Zero-point attraction of a Drude molecule and its image: the assumption of instantaneous response

Premises. The molecule is an isotropic harmonic oscillator of charge q, mass m and angular frequency ω₀ that acts as a point dipole. Its static polarisability in SI units, q²/(mω₀²) = 4πε₀a, defines the polarisability volume a. Its centre is held at a distance z from a flat, sharp surface. Fields are electrostatic and the temperature is zero. The potential is the ground-state energy measured from its value at z → ∞.

Where the assumption enters. A charge q outside the surface has an image −gq. The image of a dipole p lies 2z away and produces at the molecule a field E along p, of size gp/(16πε₀z³) for a normal dipole and gp/(32πε₀z³) for a parallel one. Instantaneous response means that E follows the present value of p with the static factor g. The surface then has no coordinate of its own and adds the potential energy −½p·E, the ½ arising because the image is induced.

Let x be √m times the displacement along one axis. The potential energy becomes ½ω₀²(1 − λ)x², where λ is

λ⊥ = ga/(4z³) or λ∥ = ga/(8z³). (1)

The zero-point energies of one normal and two parallel vibrations give

V₀ = (ħω₀/2)[√(1 − λ⊥) + 2√(1 − λ∥) − 3], (2)

for z > zₘ = (ga/4)^(1/3), the distance at which the normal restoring force vanishes. At large z, V₀ → −C₃/z³ with C₃ = ħω₀ga/8.

Dropping the assumption. Give the metal's electrons inertia through the local, lossless permittivity ε(ω) = 1 − ωₚ²/ω², with plasma frequency ωₚ. The image factor at frequency ω is

G(ω) = (ε − 1)/(ε + 1) = ωₛ²/(ωₛ² − ω²), ωₛ = ωₚ/√2. (3)

Its static value, g = 1, is used from here on. The ideal metal is the limit ωₛ → ∞.

Why one surface coordinate per axis suffices. The pole of (3) does not depend on wavevector, so all surface plasmons have the frequency ωₛ, and orthogonal combinations of them are again independent oscillators of that frequency. Each dipole component couples linearly, hence to a single combination Q. The three combinations are orthogonal, because they differ in parity under two perpendicular mirror planes containing the surface normal through the molecule. The other combinations keep their frequency and drop out of the energy difference.

For each axis, with Q also mass-weighted, the potential energy is

U = ½ω₀²x² + ½ωₛ²Q² − κxQ. (4)

At frequency ω, Q = κx/(ωₛ² − ω²). The force κQ on x must equal the image force λω₀²G(ω)x, which fixes κ² = λω₀²ωₛ².

The new zero-point sum. The normal frequencies ω₊ > ω₋ of (4) solve

(ω₀² − ω²)(ωₛ² − ω²) = λω₀²ωₛ². (5)

The sum and product of the roots give ω₊² + ω₋² = ω₀² + ωₛ² and ω₊ω₋ = ω₀ωₛs, where s = √(1 − λ). These determine (ω₊ + ω₋)², so the energy shift per axis and the potential are

v(λ) = (ħ/2)[√(ω₀² + ωₛ² + 2ω₀ωₛs) − ω₀ − ωₛ],
V = v(λ⊥) + 2v(λ∥). (6)

Under the premises above, (6) holds for any ωₛ and for z > zₘ. The product ω₊ω₋ vanishes at λ = 1, so the instability stays at zₘ.

The first correction. Expansion in r = ω₀/ωₛ gives

v = (ħω₀/2)[s − 1 + rλ/2 − r²λs/2 + …]. (7)

The terms s − 1 reproduce (2). The next is linear in λ, and λ⊥ + 2λ∥ = a/(2z³), so the first correction is

ΔV = +rC₃/z³. (8)

It is repulsive and varies as z⁻³ throughout z > zₘ.

Which mode supplies it. For small r, (5) gives ω₊ = ωₛ + rλω₀/2 + … and ω₋ = ω₀s(1 − λr²/2 + …). The molecular vibration has no shift of first order in r, and (8) is the rise in the plasmon's zero-point energy. Replacing g in (2) by G(ω₀) = 1 + r² + … would miss this term.

When the series can be summed. The root in (6) equals ωₛ√(1 + 2rs + r²). Its branch points, r = −s ± i√(1 − s²), have modulus 1 for 0 < λ < 1. Series (7) therefore converges for r < 1 and diverges for r > 1.

A bound for any r. Let v₀ = (ħω₀/2)(s − 1) be the instantaneous shift per axis. Rationalising (6) gives

v/v₀ = 2/[1 + r + √(1 + 2rs + r²)].

The ratio V/V₀ is a mean of such ratios with positive weights, and 0 < s < 1, so

1/(1 + r) < V/V₀ < 2/[1 + r + √(1 + r²)] < 1. (9)

The delayed response weakens the attraction without reversing it. The lower bound is approached at large z, where V → −C₃/[(1 + r)z³].

Size for a model of CCl₄. Take the assumed values a = 10 Å³ and ħω₀ = 15 eV for the molecule, and an assumed ħωₛ = 10 eV for the metal; the following numbers belong to this model. Then r = 1.5, C₃ = 18.75 eV Å³ and zₘ = 1.36 Å.

z (Å) | V₀ (meV) | ΔV (meV) | V (meV) | V/V₀
3 | −707 | 1040 | −284 | 0.402
4 | −295 | 439 | −118 | 0.401
6 | −87.0 | 130 | −34.8 | 0.400

At each tabulated distance ΔV exceeds |V₀|, so stopping at first order gives the wrong sign. Since r > 1, the series diverges and the correction must be taken from (6). By (9), V/V₀ lies between 0.400 and 0.465 for all z > zₘ. At z = 4 Å the full correction is V − V₀ = +177 meV, which removes 60% of the ideal-metal attraction. At that distance, all terms of (2) beyond −C₃/z³ together make up 0.74% of V₀.

The expansion to first order in r, (8), is compared in the figure with the full result (6) and the bounds (9), with V/V₀ plotted against r at fixed z = 4 Å and a = 10 Å³. The first-order line follows the full result only at small r and changes sign near r = 1, before the model's value r = 1.5 is reached. The full result stays positive and at this distance is almost indistinguishable from the lower bound 1/(1 + r).

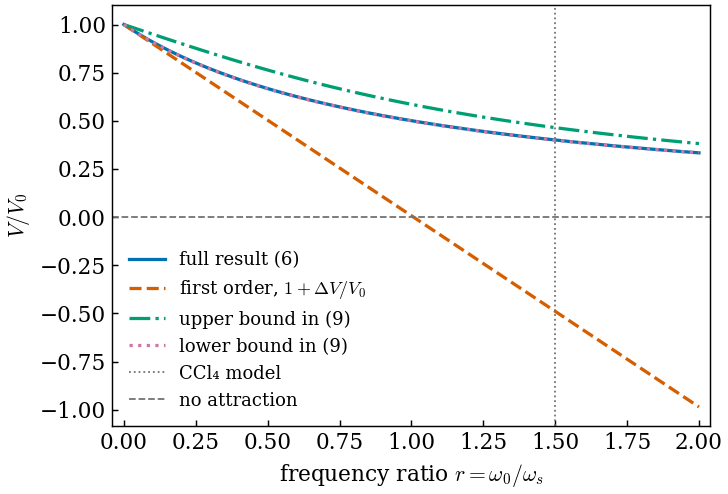

